Curvature of a ground wafer: limits and scaling

Student: My wafer is ground on one face. What sets its curvature, and does it keep growing as I thin it?

Lecturer: Premises first. A free circular disc has radius a and total thickness h ≪ a. Its thickness includes a damaged layer of depth d on one face. The layer wants to expand by a uniform equibiaxial strain e and has the same isotropic elastic constants as the rest. Strains are small. During thinning, h changes while d and e stay fixed. Curvature is positive when the damaged face is convex.

Student: Surely stiffness belongs on the list?

Lecturer: Start with small deflections. The candidates are then e, d, h and the biaxial modulus M = E/(1−ν). M alone contains a unit of force, so it cannot enter a curvature. Linearity in e leaves κh = e F(ξ), with ξ = d/h.

Student: Dimensions don't give me F.

Lecturer: Balance does. Measure z from the mid-plane towards the damaged face. The stress is M(ε₀ + κz), minus Me inside the layer.
Zero force: ε₀h = ed.
Zero moment: κh³/12 = e d(h−d)/2.
Hence

κ = 6e d(h−d)/h³, F(ξ) = 6ξ(1−ξ).

Student: F is the same for ξ and 1−ξ. Why should a thin damaged skin match a nearly fully damaged wafer?

Lecturer: Expanding the layer by e equals expanding the whole disc by e and shrinking the remainder by e. The first part causes no bending. The second bends the disc the same way as the original layer.

Student: Then give me the limits.

Lecturer: There are two in thickness.
Thick disc, h ≫ d: κ = (6ed/h²)(1 − d/h). The leading law is h⁻², and the correction lowers it.
Thin remainder, s = h−d ≪ d: κ = (6es/d²)(1 − 3s/d + …). Curvature vanishes with the last undamaged material.
At fixed h, the same limits read as linear growth in d for small d, and linear decay in h−d as d approaches h.

Student: So there is a peak between them. By symmetry, at d = h/2?

Lecturer: That is the peak when d varies at fixed h, with κ = 3e/(2h). Thinning varies h at fixed d. The logarithmic slope is then

d ln κ/d ln h = −2 + d/(h−d),

which vanishes at h = 3d/2. There κ = 8e/(9d). With h = (3d/2)(1+u), the curvature near the peak is (8e/9d)(1 − 3u² + 8u³ + …).

Student: Where do the two limiting laws cross?

Lecturer: Equate 6ed/h² and 6e(h−d)/d². With x = h/d this gives x²(x−1) = 1, so x = 1.47. At that crossing each leading law exceeds the full formula by a factor of 3.15.

Student: Now my case: 0.3 µm of damage at 50 µm.

Lecturer: I also need a strain. Take an assumed e = 5 × 10⁻⁴; the curvatures that follow belong to this model. Then κ = 0.358 m⁻¹, a radius of curvature of 2.79 m. The leading h⁻² law is too high by 0.60 %, and the local slope is −1.994. The small-deflection peak lies at h = 0.450 µm, with κ = 1480 m⁻¹.

Student: That is a radius of 0.675 mm. A disc of ordinary size would roll up. Do you still call that a small deflection?

Lecturer: No. A dome must also stretch, so a enters. Restrict the shape to a shallow spherical cap of uniform curvature K. Its Gaussian curvature K² requires ∇²(σᵣ + σ_θ) = −EK². With in-plane equilibrium and a stress-free edge,

σᵣ = EK²(a² − r²)/16, σ_θ = EK²(a² − 3r²)/16.

Averaged over the disc, the stretching energy per area is EhK⁴a⁴/(16·24). The bending energy per area, up to a constant, is (Mh³/12)(K² − 2Kκ), where κ is still the small-deflection result. Setting the derivative of the sum to zero gives

K + (1−ν)a⁴K³/(16h²) = κ.

Student: What does that do to the linear law in e?

Lecturer: Define K* = 4h/(a²√(1−ν)) and q = κ/K*, which is proportional to e. The equation becomes K/K* + (K/K*)³ = q.
Small q: K = κ(1 − q² + …).
Large q: K/K* = q^(1/3) − q^(−1/3)/3 + …, so the cap's curvature grows as e^(1/3).
The leading laws cross at q = 1. Since q also grows as a², enlarging the disc drives it through the same crossover.

Student: And for my disc?

Lecturer: Assume a = 5 mm and ν = 0.25. At 50 µm, q = 0.0387, so stretching lowers the curvature by 0.15 % at leading order. The edge-to-centre height κa²/2 is 4.47 µm. You would reach q = 1 by raising e to 0.0129, or by raising a to 25.4 mm. For h ≫ d that crossover radius scales as h^(3/2), so thinning shrinks it.

Student: Then the peak at 3d/2 may not survive for this disc.

Lecturer: Let's find the cap's peak at fixed a. Put c = (1−ν)a⁴/16 and multiply the equation for K by h²:

Kh² + cK³ = 6ed(1 − d/h).

At a stationary K, differentiation with respect to h gives K = 3ed²/h³. Substitute it back, with x = h/d and g = ce²/d⁴:

x⁸(2x − 3) = 9g.

For x > 3/2 the left side rises steadily from zero, so there is one root. K vanishes at h = d and for h → ∞, so that root is the maximum.

Student: Its limits?

Lecturer: For small g, x = 3/2 + (9g/2)(2/3)⁸ + …, which recovers the earlier peak. For large g, x = (9g/2)^(1/9) + 1/6 + …. The leading terms cross at g = (2/9)(3/2)⁹, which here means a = 49.3 µm. Your assumed disc is larger and has g = 9.04 × 10⁸. Its peak therefore moves to h = 3.56 µm, where K = 2.99 m⁻¹.

Student: So which maximum should I quote?

Lecturer: Quote h = 3d/2 for small deflections, q ≪ 1. For a spherical cap of fixed radius, use the root of x⁸(2x − 3) = 9g. Your 50 µm disc is thicker than either peak, so at fixed d and e further thinning first increases its curvature.

Curvature is plotted against thickness h on logarithmic axes, as κ for small deflections and K for the spherical cap, with d = 0.3 µm, e = 5 × 10⁻⁴, a = 5 mm and ν = 0.25 held fixed. The two curves nearly coincide for thick discs and separate on thinning: K turns over at h = 3.56 µm, while κ keeps rising until h = 3d/2.

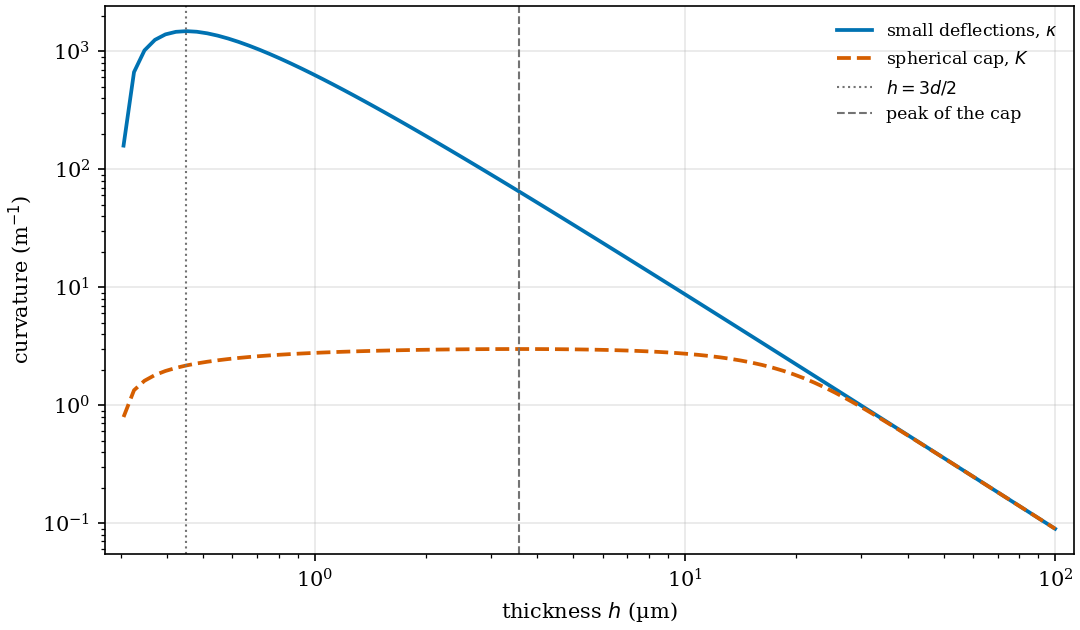

